Threshold window of the drain select transistor: limits and scaling

Student: A select transistor must block in one string and conduct in another, with the same gate voltage. A high threshold serves the first task, a low one the second. Why should any threshold serve both?

Lecturer: The two strings have different source potentials. Take an n-channel planar transistor with its gate at Vsg and its body at 0 V. In the string to be programmed, the bit line is at 0 V. In the inhibited string, the bit line is at Vb and the floating channel has been boosted to Vch > Vb. The bit line is then the source, because it is the terminal at the lower potential, and the gate-source voltage is only Vsg − Vb.

Student: Then state exactly what you call the threshold.

Lecturer: VT(V) is the gate-source threshold at source-body bias V and small drain-source voltage. A drain-source voltage Vds lowers it by σVds. The drain current at the lowered threshold is I0, and below it the current falls one decade per S of gate voltage. I take Vds far above kT/q, so this law has no other dependence on Vds. The inhibited channel has constant capacitance C and loses charge through this transistor alone. It may lose at most a voltage d, with d < Vch − Vb, in time t.

The programming string needs a drive margin Vm at zero source bias:

VT(0) ≤ Vsg − Vm.

Student: For the inhibited string I would multiply the initial current by t and demand that the product stay below Cd.

Lecturer: That is sufficient, but it asks for too much. As the channel loses a voltage u, the drain-induced lowering shrinks by σu and the current drops with it. Let Ii be the initial current and a = σ ln 10 / S. Then

du/dt = (Ii/C) exp(−au), so exp(au) − 1 = a Ii t / C.

The demand u ≤ d becomes Ii t ≤ C de, where

de = [exp(ad) − 1]/a.

Since exp(ad) − 1 > ad, de exceeds d. Inserting Ii = I0 · 10^{[Vsg − Vb − VT(Vb) + σ(Vch − Vb)]/S} gives

VT(Vb) ≥ Vsg − Vb + D + K,
D = σ(Vch − Vb),
K = S log10[I0 t/(C de)].

The exponential law requires Ii ≤ I0. At the bound this means I0 t ≥ C de, hence K ≥ 0.

Student: You now have one bound on VT(Vb) and another on VT(0). They can't be subtracted.

Lecturer: They can once the body effect links them. For a uniformly doped body, the depletion charge at threshold contributes √[G(ψ + V)] to VT(V). Here ψ is the surface band bending at threshold for V = 0, and √G is the body coefficient, so G is a voltage. The rise from 0 to Vb is

B = √G [√(ψ + Vb) − √ψ].

The window for one and the same quantity is therefore

Vsg − Vb + D + K − B ≤ VT(0) ≤ Vsg − Vm,

and its width is

W = Vb + B − Vm − D − K.

Student: If the window turns out narrow, I'll raise Vsg.

Lecturer: Vsg has dropped out of W. At fixed Vch, raising it moves both edges up by the same amount. It can centre the window on a given threshold, but it can't widen it.

Student: That still leaves eleven parameters. Does dimensional analysis help?

Lecturer: W depends on Vb, Vm, Vch, S, σ, d, G, ψ, I0, t and C. With W that makes twelve quantities in three independent dimensions: voltage, current and time. Nine groups remain:

W/S, Vb/S, Vm/S, Vch/S, d/S, G/S, ψ/S, σ and I0 t/(CS).

So I0, t and C act through one combination. Doubling the time has the same effect as doubling I0 or halving C. The formula shows more: the feedback of the loss on the current depends on one product,

x = ad = σ d ln 10 / S.

Student: What does x mean physically?

Lecturer: When the loss reaches d, the current has fallen by the factor exp(−x). I place the crossover at x = 1, where that factor is 1/e. For small x, use

ln{[exp(x) − 1]/x} = x/2 + x²/24 + …

which gives

K = S log10[I0 t/(Cd)] − σd/2 − σ²d² ln 10/(24S) + …

The first correction replaces the initial channel voltage in D by its mean, Vch − d/2. For large x, exp(x) dominates the bracket and

K = S log10[a I0 t/C] − σd + (S/ln 10) exp(−x) + …

Now D + K contains Vch − d, the final channel voltage.

Student: So this covers small and large σ, d and S together?

Lecturer: Yes, with the direction reversed for S: a large S means a small x. As d goes to zero, K grows without bound, by S for each decade of d. At large d, K falls with slope −σ. Provided d stays below Vch − Vb, that regime ends at K = 0, where

d = (1/a) ln(1 + a I0 t/C).

This is the loss of a transistor that starts exactly at its lowered threshold. The same condition K ≥ 0 stops us from taking S to zero with everything else fixed.

Student: And the bit line voltage? I expect W to grow in proportion to it.

Lecturer: At fixed Vch its slope is

dW/dVb = 1 + σ + √G/[2√(ψ + Vb)].

The body term makes the slope larger at small Vb. Its two regimes are

Vb ≪ ψ: B = [√G Vb/(2√ψ)] [1 − Vb/(4ψ) + …],
Vb ≫ ψ: B = √G [√Vb − √ψ + ψ/(2√Vb) + …].

The leading terms meet at Vb = 4ψ. Read in the other direction, the same lines give the regimes of large and small ψ.

Student: What about the parameters you haven't named, G, Vm and Vch?

Lecturer: W is linear in √G, Vm and Vch, so there are no higher corrections. For G there is still a crossover between the direct gain Vb and the body gain B. Writing B = √G Vb/[√(ψ + Vb) + √ψ] shows that they are equal at √G = √(ψ + Vb) + √ψ. For Vch the useful crossover is D = K, at Vch = Vb + K/σ. For the time it is the same equality, solved as

t = (C de/I0) · 10^(D/S).

Below that time the drain-induced cost D is the larger one; above it the leakage cost K is. The corresponding crossovers in I0 and 1/C follow from the product I0 t/C.

Student: Put in numbers. The inhibit bit line is at 2.5 V.

Lecturer: The rest is an assumed model transistor and string:

Vsg = 2.5 V, Vm = 0.5 V, Vch = 8 V
σ = 0.05, S = 100 mV per decade, I0 = 100 nA
t = 10 µs, C = 5 fF, d = 0.2 V
G = 0.16 V, ψ = 0.8 V

The terms are B = 0.369 V, D = 0.275 V and K = 0.295 V. The inhibited string demands VT(Vb) ≥ 0.570 V. Referred to zero source bias, the window is

0.201 V ≤ VT(0) ≤ 2 V, with W = 1.80 V.

Student: My constant-current estimate would have been simpler. What did the integration buy?

Lecturer: It lowered the lower edge by 5.10 mV. Here x = 0.230, on the small side of the crossover, and the leading correction σd/2 is 5 mV.

Student: Where are the crossovers for this model?

Lecturer: Changing one parameter at a time:

x = 1: d = 0.869 V, or σ = 0.217, or S = 23.0 mV per decade
Body regimes: Vb = 3.20 V, or ψ = 0.625 V
B = Vb: G = 7.35 V
D = K: t = 6.32 µs, or Vch = 8.40 V
K = 0: d = 4.73 V

Student: The bit line is below its body crossover, so I can use the linear form of B.

Lecturer: Check it. The linear term gives 0.559 V and the square-root term 0.632 V, while B itself is 0.369 V. Both leading terms overshoot, so I keep the full expression.

Student: How far can the bit line voltage drop before the window closes?

Lecturer: Hold Vch and the other parameters fixed and set W = 0. With y = √(ψ + Vb) and q = 1 + σ, this is a quadratic:

q y² + √G y − [Vm + σVch + K + qψ + √(Gψ)] = 0.

Its positive root gives Vb = y² − ψ = 0.972 V. The bit line at 2.5 V is above that limit by 1.53 V.

The threshold VT(0) at the two edges of the window is plotted against Vb, with Vsg = 2.5 V, Vch = 8 V and the other parameters held at their model values. The lower edge falls as Vb rises, while the upper edge stays at 2 V. They cross at Vb = 0.972 V, and only to the right of that crossing is there a threshold that serves both strings.

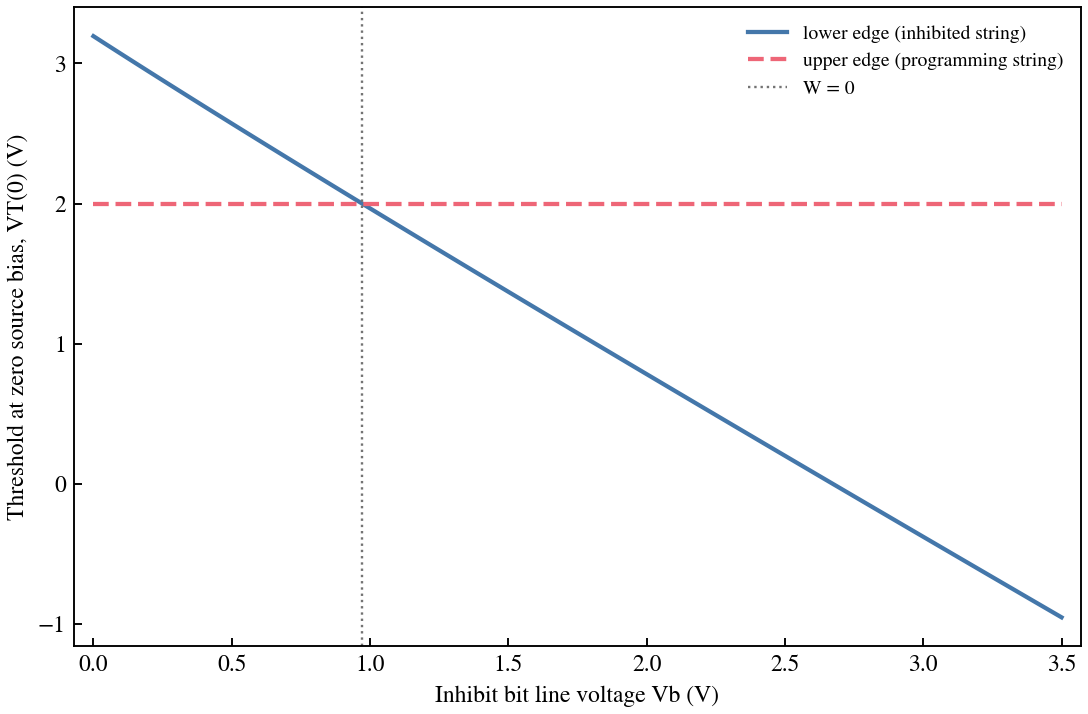

Student: And how much drain-induced lowering can the window take? I would use the small-x form and solve for σ.

Lecturer: Keeping the term σd/2, that form gives

σ = {Vb + B − Vm − S log10[I0 t/(Cd)]}/(Vch − Vb − d/2) = 0.383.

Student: But that is beyond the crossover in σ you just listed. The answer contradicts its own premise.

Lecturer: The objection is fair, so solve W = 0 with the full K. The result is σ = 0.384, where x = 1.77. The two values differ by 0.27 percent. The reason is that the next term of K, σ²d² ln 10/(24S), is 5.66 mV here, while the term σ(Vch − Vb − d/2) in the balance that fixes σ is 2.07 V.

Student: One last attempt. If I shrink all the voltages by a factor k, the window should shrink by k and never close.

Lecturer: That holds if S and d shrink too and I0 t/C shrinks by the same factor. Then every group is unchanged. Now keep S, d, σ, I0, t and C fixed, and scale Vb, Vm, Vch, G and ψ by k. B and D scale by k, but K stays put:

W(k) = k(Vb + B − Vm − D) − K.

The window closes at k = K/(Vb + B − Vm − D) = 0.141, which means a bit line at 0.352 V. The leakage cost sets a voltage floor because it is measured in units of S, and S was not scaled.